\section*{Question and data}

A model capacitor film for a chip package, of the BaTiO$_3$-in-PVDF kind, holds ferroelectric fillers in a polymer host. The fillers are either wires (prolate spheroids of aspect ratio $p=20$) or spherical particles. They occupy the volume fraction $f=0.05$ and are randomly oriented. The relative permittivities are assumed: $\varepsilon_1=10$ for the host and $\varepsilon_2=3000$ for the filler. Both are taken as real, scalar and independent of the field, and the field is quasi-static.

Premise of the model: each filler responds as if it lay in a homogeneous medium with the effective permittivity $\varepsilon$ of the film, under the mean field of the film.

\begin{enumerate}
\item[(a)] Find $\varepsilon$ for wires and for particles. [8 marks]
\item[(b)] Find the volume fraction up to which the dilute form may be used, if its second-order term is to stay within $0.1$ times its first-order term. [4 marks]
\item[(c)] State how shape and texture set the dilute slope. [6 marks]
\end{enumerate}

Conventions: $L_i$ is the depolarisation factor along the principal axis $i$ of a filler, with $L_1+L_2+L_3=1$. Axis 3 is the long axis of a wire. The relative dilute slope is $s=(1/\varepsilon_1)\,d\varepsilon/df$ at $f=0$.

For semi-axes in the ratio $1:1:p$,
\begin{equation}
L_3=\frac p2\int_0^\infty\frac{dt}{(t+1)(t+p^2)^{3/2}}
=\frac{1-e^2}{e^2}\left(\frac{\operatorname{artanh}e}{e}-1\right),\qquad e^2=1-\frac1{p^2}.
\label{L}
\end{equation}
This gives $L_3=0.00675$ and $L_1=L_2=(1-L_3)/2=0.497$ for the wires. A sphere has $L_i=1/3$.

\section*{Attempt at part (a): WRONG, no marks for the wire result}

``The fillers take up a fraction $f=0.05$ of the volume. Since $f\ll1$, each filler is surrounded by host, and $\varepsilon$ may be replaced by $\varepsilon_1$ in the field acting on it. Hence
\begin{equation}
\varepsilon=\varepsilon_1+\frac f3(\varepsilon_2-\varepsilon_1)\sum_{i=1}^3\frac{\varepsilon_1}{\varepsilon_1+L_i(\varepsilon_2-\varepsilon_1)}=\varepsilon_1(1+fs).
\label{dilute}
\end{equation}
For the wires $s=34.4$, so $\varepsilon=27.2$. For the particles $s=2.97$, so $\varepsilon=11.5$. The wires raise the permittivity 11.6 times as much as the particles do.''

\section*{The symptom}

A first-order result for $\varepsilon$ is equally a first-order result for $1/\varepsilon$:
\begin{equation}
\frac1\varepsilon=\frac{1-fs}{\varepsilon_1}+O(f^2)
\quad\Longrightarrow\quad
\varepsilon\simeq\frac{\varepsilon_1}{1-fs}.
\label{recip}
\end{equation}
Equations \eqref{dilute} and \eqref{recip} have the same slope at $f=0$. If first order sufficed, they would agree at the given $f$.

For the particles $fs=0.149$, and the two forms give $11.5$ and $11.7$. For the wires $fs=1.72$, and the two forms give $27.2$ and $-13.9$. The last value is negative, although a film made of lossless parts with positive permittivities stores positive field energy and must have $\varepsilon>0$. The slope therefore does not determine the permittivity of the wire film at this $f$.

\section*{The faulty line}

The fault is ``Since $f\ll1$, \dots\ $\varepsilon$ may be replaced by $\varepsilon_1$''. The replacement needs a small change of the field factor when $\varepsilon_1$ becomes $\varepsilon$, and a small $f$ does not ensure this. At high contrast the relevant quantity is $f/L_3$, as shown below. Here $f/L_3=7.41$.

\section*{Mended derivation}

\textbf{Step 1: averages.} [2 marks] The effective permittivity is defined by $\langle\mathbf D\rangle=\varepsilon_0\varepsilon\langle\mathbf E\rangle$. The field $\mathbf D-\varepsilon_0\varepsilon_1\mathbf E$ vanishes in the host and equals $\varepsilon_0(\varepsilon_2-\varepsilon_1)\mathbf E$ in the fillers. Averaging it over the film gives
\begin{equation}
(\varepsilon-\varepsilon_1)\langle\mathbf E\rangle=f(\varepsilon_2-\varepsilon_1)\langle\mathbf E\rangle_{\rm filler}.
\label{avg}
\end{equation}

\textbf{Step 2: one filler.} [2 marks] The field inside an ellipsoid in a uniform applied field is uniform. By the premise, the surrounding medium has permittivity $\varepsilon$ and the applied field is $\langle\mathbf E\rangle$. Along axis $i$,
\begin{equation}
E_i^{\rm in}=\langle E\rangle_i-L_i\frac{\varepsilon_2-\varepsilon}{\varepsilon}E_i^{\rm in}
\quad\Longrightarrow\quad
E_i^{\rm in}=g_i(\varepsilon)\langle E\rangle_i,\qquad
g_i(\varepsilon)=\frac{\varepsilon}{\varepsilon+L_i(\varepsilon_2-\varepsilon)}.
\label{g}
\end{equation}

\textbf{Step 3: orientations.} [1 mark] The component of the inner field along $\langle\mathbf E\rangle$ is $\langle E\rangle\sum_i\cos^2\theta_i\,g_i$, where $\theta_i$ is the angle between axis $i$ and $\langle\mathbf E\rangle$. The three squared cosines add up to 1, and for random orientation their averages are equal, so each is $1/3$. The transverse components average to zero. With \eqref{avg},
\begin{equation}
\varepsilon=\varepsilon_1+fF(\varepsilon),\qquad
F(\varepsilon)=\frac{\varepsilon_2-\varepsilon_1}{3}\sum_{i=1}^3\frac{\varepsilon}{\varepsilon+L_i(\varepsilon_2-\varepsilon)}.
\label{sc}
\end{equation}

\textbf{Step 4: the root.} [1 mark] Differentiation gives
\begin{equation}
F'(\varepsilon)=\frac{\varepsilon_2-\varepsilon_1}{3}\sum_{i=1}^3\frac{L_i\varepsilon_2}{[\varepsilon+L_i(\varepsilon_2-\varepsilon)]^2}.
\label{Fp}
\end{equation}
For $\varepsilon_2>\varepsilon_1$ and $0<L_i<1$ this is positive and falls as $\varepsilon$ grows. Hence $h(\varepsilon)=\varepsilon-\varepsilon_1-fF(\varepsilon)$ is convex. It is negative at $\varepsilon_1$ and equals $(1-f)(\varepsilon_2-\varepsilon_1)>0$ at $\varepsilon_2$, so it has one root in between. Since $F$ increases, $\varepsilon=\varepsilon_1+fF(\varepsilon)>\varepsilon_1+fF(\varepsilon_1)$: the dilute form \eqref{dilute} lies below the root.

\textbf{Step 5: values for part (a).} [2 marks] For spheres \eqref{sc} is a quadratic equation with the positive root
\begin{equation}
\varepsilon=\frac{\beta+\sqrt{\beta^2+8\varepsilon_1\varepsilon_2}}4,\qquad
\beta=2\varepsilon_1-\varepsilon_2+3f(\varepsilon_2-\varepsilon_1),
\label{sphere}
\end{equation}
which gives $\varepsilon=11.7$ for the particles. For the wires the numerical root of \eqref{sc} is $\varepsilon=48.5$.

\textbf{Step 6: range of the dilute form, part (b).} [4 marks] Inserting $\varepsilon=\varepsilon_1+fF(\varepsilon_1)+O(f^2)$ into the right-hand side of \eqref{sc} gives
\begin{equation}
\varepsilon=\varepsilon_1+fF(\varepsilon_1)\left[1+fF'(\varepsilon_1)\right]+O(f^3).
\label{second}
\end{equation}
The second-order term is $fF'(\varepsilon_1)$ times the first-order term. At fixed $L_i>0$ and growing contrast,
\begin{equation}
fF'(\varepsilon_1)\to\frac f3\sum_{i=1}^3\frac1{L_i}\qquad(\varepsilon_2/\varepsilon_1\to\infty).
\label{crit}
\end{equation}
The smallest depolarisation factor contributes the largest term, $f/(3L_3)$ for a wire, so at high contrast $f/L_3$ must be small.

With the given finite contrast, \eqref{Fp} yields $fF'(\varepsilon_1)=1.17$ for the wires and $0.148$ for the particles. The condition $fF'(\varepsilon_1)\le0.1$ then allows
\begin{equation}
f\le0.00426\ \text{(wires)},\qquad f\le0.0339\ \text{(particles)}.
\end{equation}
As a check, at the limit for wires the increment $\varepsilon-\varepsilon_1$ from \eqref{sc} exceeds the dilute one by 10.5 per cent.

\textbf{Step 7: shape, part (c).} [3 marks] The dilute slope follows from \eqref{second}:
\begin{equation}
s=\frac{F(\varepsilon_1)}{\varepsilon_1}=\frac{\varepsilon_2-\varepsilon_1}{3}\sum_{i=1}^3\frac1{\varepsilon_1+L_i(\varepsilon_2-\varepsilon_1)}.
\label{slope}
\end{equation}
As a function of $L_i$, the factor $g_i(\varepsilon_1)$ has the second derivative
\begin{equation}
\frac{d^2g_i}{dL_i^2}=\frac{2\varepsilon_1(\varepsilon_2-\varepsilon_1)^2}{[\varepsilon_1+L_i(\varepsilon_2-\varepsilon_1)]^3}>0 .
\end{equation}
By Jensen's inequality with $\sum_iL_i=1$, the sum $\sum_ig_i$ is smallest for $L_i=1/3$. The sphere thus gives the smallest magnitude of the slope. Its first-order $\varepsilon$ is the lowest of all ellipsoids if $\varepsilon_2>\varepsilon_1$, and the highest if $\varepsilon_2<\varepsilon_1$.

The second case applies to pores with $\varepsilon_2/\varepsilon_1\to0$. Spheres have $s=-3/2$. Long needles, with $L_i=(1/2,1/2,0)$, have $s=-(2+2+1)/3=-5/3$ and lower the permittivity more.

\textbf{Step 8: texture, part (c).} [3 marks] Let the orientation distribution have a symmetry axis $z$ and let the field lie along it. To first order in $f$, where the surrounding medium is the host, the average of Step 3 holds with $\langle\cos^2\theta_i\rangle$ in place of $1/3$:
\begin{equation}
s_z=(\varepsilon_2-\varepsilon_1)\sum_{i=1}^3\frac{\langle\cos^2\theta_i\rangle}{\varepsilon_1+L_i(\varepsilon_2-\varepsilon_1)},\qquad
\sum_{i=1}^3\langle\cos^2\theta_i\rangle=1.
\label{texture}
\end{equation}
Take wires whose long axes have the density $3\cos^2\theta_3/(4\pi)$ per solid angle. Then $\langle\cos^2\theta_3\rangle=3/5$, and the other two averages add up to $2/5$. The slope becomes $s_z=60.2$, against $34.4$ for random wires.

\section*{Size of the error}

Permittivities of the model film at $f=0.05$:

\begin{center}
\begin{tabular}{lcc}
 & particles & wires\\
\hline
dilute form \eqref{dilute} & 11.5 & 27.2\\
self-consistent root of \eqref{sc} & 11.7 & 48.5\\
shortfall of the dilute form, per cent of the root & 2.19 & 44.0
\end{tabular}
\end{center}

The same formula at the same volume fraction is in error by a larger share for the wires than for the particles. The increment $\varepsilon-\varepsilon_1$ due to the wires is 2.24 times its dilute value. The advantage of wires over particles, measured as the ratio of their increments, is 22.1 and not the 11.6 of the wrong attempt.

The volume fraction $f$ is varied up to 0.05 in the figure, which shows the self-consistent root of \eqref{sc} and the dilute form \eqref{dilute} for wires of aspect ratio $p=20$ and for particles, with $\varepsilon_1=10$ and $\varepsilon_2=3000$ held fixed. For the wires the root curves upwards, away from the dilute straight line, while for the particles the two forms stay close together over the whole range.

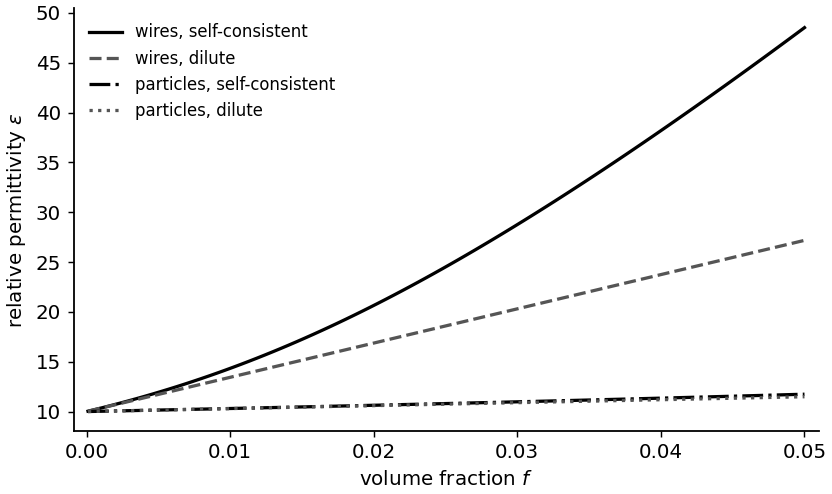

\textbf{Answers.} (a) $\varepsilon=48.5$ for wires and $11.7$ for particles. (b) $f\le0.00426$ for wires and $f\le0.0339$ for particles. (c) Equations \eqref{slope} and \eqref{texture}, with the sphere giving the smallest magnitude of the slope for random orientation. The numbers in (a) and (b) belong to the model with its assumed permittivities and its self-consistent premise.